\section*{Oxygen pressure under the oxide on silicon nitride, from two parabolic constants}

\subsection*{Problem}

I oxidize a silicon sample and a Si$_3$N$_4$ sample side by side in dry O$_2$ at 1400~$^\circ$C. The O$_2$ pressure at both outer surfaces is $p_0=$ 100~kPa. Both samples already carry some oxide when I start the clock, and I read the oxide thickness at the start, after a time $\tau=$ 20000~s, and after $2\tau$. The readings are invented for a model pair, so every result below belongs to that model.

\begin{center}
\begin{tabular}{lccc}
Elapsed time & $0$ & $\tau$ & $2\tau$ \\
\hline
Oxide on silicon, $y_0,\,y_1,\,y_2$ (nm) & 400 & 1000 & 1356 \\
Oxide on nitride, $x_0,\,x_1,\,x_2$ (nm) & 200 & 540 & 738 \\
\end{tabular}
\end{center}

Each thickness may be off by at most $\delta=$ 5~nm in either direction. The times and $p_0$ carry no error. For the fluxes I use an assumed density of SiO$_2$ formula units, $n=$ 22~nm$^{-3}$, in both oxides.

I want:
\begin{enumerate}
\item the two parabolic constants $B_{\mathrm{Si}}$ and $B_{\mathrm N}$, in the convention $x^2-x_0^2=Bt$;
\item the O$_2$ pressure $p_i$ at the oxide--nitride interface, with its error limits;
\item a check on whether a first-order interface reaction could explain the slower growth instead;
\item the O$_2$ and N$_2$ fluxes through the oxide on the nitride at the end of the run;
\item the change in $p_i$ if the silicon interface pressure is not zero, or if the two oxides differ in permeability.
\end{enumerate}

\subsection*{Premises}

I take both oxides to be dense, planar SiO$_2$ that stays on the sample. Oxygen crosses them as dissolved O$_2$ molecules, with a concentration proportional to the local O$_2$ pressure (Henry's law). The product of diffusivity and solubility is the permeability $\Pi$, which is uniform and, until part 5, the same in both oxides. I neglect the O$_2$ stored in the film, so the flux is the same at every depth. Outgoing N$_2$ changes neither $\Pi$ nor $p_0$.

The net reactions are
\begin{equation}
\mathrm{Si}+\mathrm{O_2}\rightarrow\mathrm{SiO_2},
\qquad
\mathrm{Si_3N_4}+3\,\mathrm{O_2}\rightarrow 3\,\mathrm{SiO_2}+2\,\mathrm{N_2}.
\label{eq:reactions}
\end{equation}
Each consumes one O$_2$ per SiO$_2$ formed. At the silicon interface I set the O$_2$ pressure to zero. At the nitride interface I let it be $p_i$, independent of oxide thickness. This last premise carries the whole method, and part 3 tests it against a definite alternative.

\subsection*{Solution}

\paragraph{Growth law.}
Let $z$ run inward from the outer surface of an oxide of thickness $x$. A depth-independent flux and a uniform $\Pi$ make the pressure profile linear, from $p_0$ at $z=0$ to $p_i$ at $z=x$. The inward O$_2$ flux, in molecules per area and time, is then
\begin{equation}
J=-\Pi\frac{dp}{dz}=\frac{\Pi\,(p_0-p_i)}{x}.
\label{eq:flux}
\end{equation}
One O$_2$ makes one SiO$_2$, and a unit volume of oxide holds $n$ of them, so
\begin{equation}
n\frac{dx}{dt}=J=\frac{\Pi\,(p_0-p_i)}{x}.
\label{eq:rate}
\end{equation}
With $p_i$ constant I multiply by $2x/n$ and integrate from the starting thickness:
\begin{equation}
x^2-x_0^2=B_{\mathrm N}t,
\qquad
B_{\mathrm N}=\frac{2\Pi\,(p_0-p_i)}{n}.
\label{eq:BN}
\end{equation}
The units work out: $\Pi$ is in nm$^{-1}$\,s$^{-1}$\,kPa$^{-1}$, so $\Pi p_0/n$ is in nm$^2$/s. The same steps for silicon, with zero interface pressure, give
\begin{equation}
B_{\mathrm{Si}}=\frac{2\Pi p_0}{n}.
\label{eq:BSi}
\end{equation}
Dividing, I lose $\Pi$ and $n$:
\begin{equation}
r\equiv\frac{B_{\mathrm N}}{B_{\mathrm{Si}}}=1-\frac{p_i}{p_0},
\qquad
p_i=p_0(1-r).
\label{eq:result}
\end{equation}
The temperature does not appear explicitly. It acts through $\Pi$ and $p_i$, and the shared $\Pi$ requires both samples to be at the same temperature.

\paragraph{Part 1: the parabolic constants.}
I use the full interval $2\tau$. For silicon,
\begin{equation}
B_{\mathrm{Si}}=\frac{y_2^2-y_0^2}{2\tau}
=\frac{(1356\ \mathrm{nm})^2-(400\ \mathrm{nm})^2}{2\,(20000\ \mathrm{s})},
\end{equation}
which is 42.0~nm$^2$/s. For the nitride,
\begin{equation}
B_{\mathrm N}=\frac{x_2^2-x_0^2}{2\tau}
=\frac{(738\ \mathrm{nm})^2-(200\ \mathrm{nm})^2}{2\,(20000\ \mathrm{s})},
\end{equation}
which is 12.6~nm$^2$/s.

The middle readings tell me whether a constant $B$ is admissible. For the nitride the first half gives 12.6~nm$^2$/s and the second half 12.7~nm$^2$/s. For silicon the halves give 42 and 41.9~nm$^2$/s. Equal halves mean $x_2^2-2x_1^2+x_0^2=0$. Shifting the outer readings by $\delta$ one way and the middle one by $\delta$ the other way changes this combination by
\begin{equation}
\pm 2\delta\,(x_2+2x_1+x_0),
\end{equation}
since the terms in $\delta^2$ cancel. The combination found from the readings is smaller in magnitude than this for both samples. Constant parabolic constants are therefore compatible with the readings.

\paragraph{Part 2: the interface pressure.}
The ratio is $r=$ 0.301. Equation (\ref{eq:result}) gives
\begin{equation}
p_i=(100\ \mathrm{kPa})\,(1-0.301),
\end{equation}
so $p_i=$ 69.9~kPa. The O$_2$ pressure drop across the oxide on the nitride is the remaining 30.1~kPa, whereas the oxide on silicon carries the full $p_0$.

For the error limits I write the ratio in the readings themselves,
\begin{equation}
r=\frac{x_2^2-x_0^2}{y_2^2-y_0^2}.
\end{equation}
It rises with $x_2$ and $y_0$ and falls with $x_0$ and $y_2$. Its largest value follows when I raise the first two by $\delta$ and lower the other two by $\delta$; its smallest value follows from the opposite shifts. Hence $p_i$ lies between 69.1 and 70.8~kPa. These are limits from the thickness errors alone, with the premises held fixed.

\paragraph{Part 3: could a first-order reaction do the same?}
Suppose the nitride interface consumes O$_2$ at a rate $J=kp_i$, with constant $k$. Then $p_i$ is no longer fixed. Equating this rate to the flux in (\ref{eq:flux}) gives
\begin{equation}
p_i=\frac{p_0}{1+kx/\Pi},
\end{equation}
which tends to zero as the oxide thickens. Putting $n\,dx/dt=kp_i$ and integrating between two readings $x_a$ and $x_b$ a time $\tau$ apart, I find
\begin{equation}
x_b^2-x_a^2+A\,(x_b-x_a)=B_{\mathrm{Si}}\tau,
\qquad A=\frac{2\Pi}{k}.
\label{eq:linpar}
\end{equation}
The constant on the right is the silicon one. A slow first-order reaction adds a linear term but leaves the parabolic constant unchanged, so (\ref{eq:result}) must not be used with such a reaction.

The readings can decide between the two pictures. Solving (\ref{eq:linpar}) for $A$,
\begin{equation}
A=\frac{B_{\mathrm{Si}}\tau}{x_b-x_a}-(x_a+x_b).
\end{equation}
The first interval asks for $A_1=$ 1730~nm and the second for $A_2=$ 2960~nm. A constant $k$ needs $A_1=A_2$.

To see whether reading errors can close the gap, I set $Q=B_{\mathrm{Si}}\tau$, $\Delta_1=x_1-x_0$ and $\Delta_2=x_2-x_1$, so that
\begin{equation}
A_2-A_1=Q\left(\frac{1}{\Delta_2}-\frac{1}{\Delta_1}\right)-(x_2-x_0).
\end{equation}
Throughout the error limits, $\Delta_2<\Delta_1$ and $Q>\Delta_1^2$. The gap therefore shrinks when $Q$ or $x_1$ is lowered and when $x_0$ or $x_2$ is raised. I push every reading by $\delta$ in the direction that shrinks it. This leaves $A_1=$ 1780~nm and $A_2=$ 2720~nm, still with $A_2>A_1$. Under the shared permeability, the first-order reaction is excluded by these readings, while a constant $p_i$ remains compatible with them.

The three nitride readings follow the curve for constant $p_i$, whereas the first-order curve matches the first two and then runs too high, reaching 812~nm at $2\tau$ where I read 738~nm. Plotted is the oxide thickness on the nitride against time, with both curves starting at $x_0$. The constant-$p_i$ curve uses $B_{\mathrm N}=$ 12.6~nm$^2$/s, and the first-order curve uses $B_{\mathrm{Si}}=$ 42.0~nm$^2$/s with $A$ held at $A_1=$ 1730~nm, the value the first interval asks for.

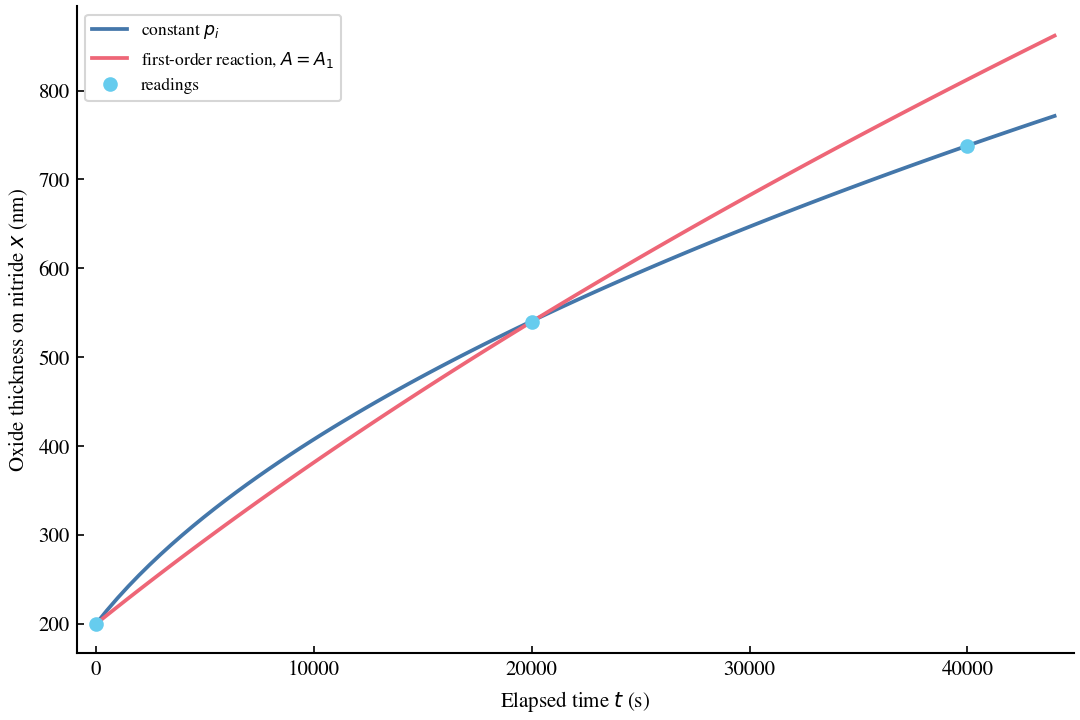

\paragraph{Part 4: the fluxes at the end of the run.}
From (\ref{eq:BSi}),
\begin{equation}
\Pi=\frac{nB_{\mathrm{Si}}}{2p_0},
\end{equation}
and the assumed $n$ gives $\Pi=$ 4.62~nm$^{-1}$\,s$^{-1}$\,kPa$^{-1}$. At $x=x_2$ the O$_2$ flux through the oxide on the nitride is
\begin{equation}
J=\frac{\Pi\,(p_0-p_i)}{x_2},
\end{equation}
or 0.188~nm$^{-2}$\,s$^{-1}$. The reaction in (\ref{eq:reactions}) releases two N$_2$ for every three O$_2$. If the N$_2$ leaves as fast as it forms, its outward flux is $2J/3=$ 0.125~nm$^{-2}$\,s$^{-1}$. Both fluxes scale with the assumed $n$; the pressure $p_i$ does not.

\paragraph{Part 5: relaxing two premises.}
Let the silicon interface pressure be $p_s$, and let the oxide on the nitride have $\beta$ times the permeability of the oxide on silicon. With $p_s$ and $\beta$ constant, the ratio becomes
\begin{equation}
r=\beta\,\frac{p_0-p_i}{p_0-p_s},
\qquad
p_i=p_0-\frac{r}{\beta}\,(p_0-p_s).
\label{eq:general}
\end{equation}
For $\beta=1$ this reads $p_i=p_0(1-r)+rp_s$. Setting $p_s$ to zero thus underestimates $p_i$ by $rp_s$. An assumed $p_s=$ 5~kPa would move $p_i$ up to 71.4~kPa.

For $p_s=0$ and an assumed $\beta=$ 0.8, I get $p_i=$ 62.4~kPa, lower than in part 2. At $\beta=r$ the interface pressure vanishes altogether: a less permeable oxide then accounts for the whole difference in growth. The two parabolic constants fix $r$, and turning $r$ into a pressure takes $\beta$ and $p_s$ as separate inputs.

\subsection*{Answer}

With equal permeabilities and zero O$_2$ pressure at the silicon interface, $B_{\mathrm{Si}}=$ 42.0~nm$^2$/s and $B_{\mathrm N}=$ 12.6~nm$^2$/s give
\begin{equation}
p_i=p_0\left(1-\frac{B_{\mathrm N}}{B_{\mathrm{Si}}}\right),
\end{equation}
which is 69.9~kPa for the model pair, with limits of 69.1 and 70.8~kPa from the thickness readings.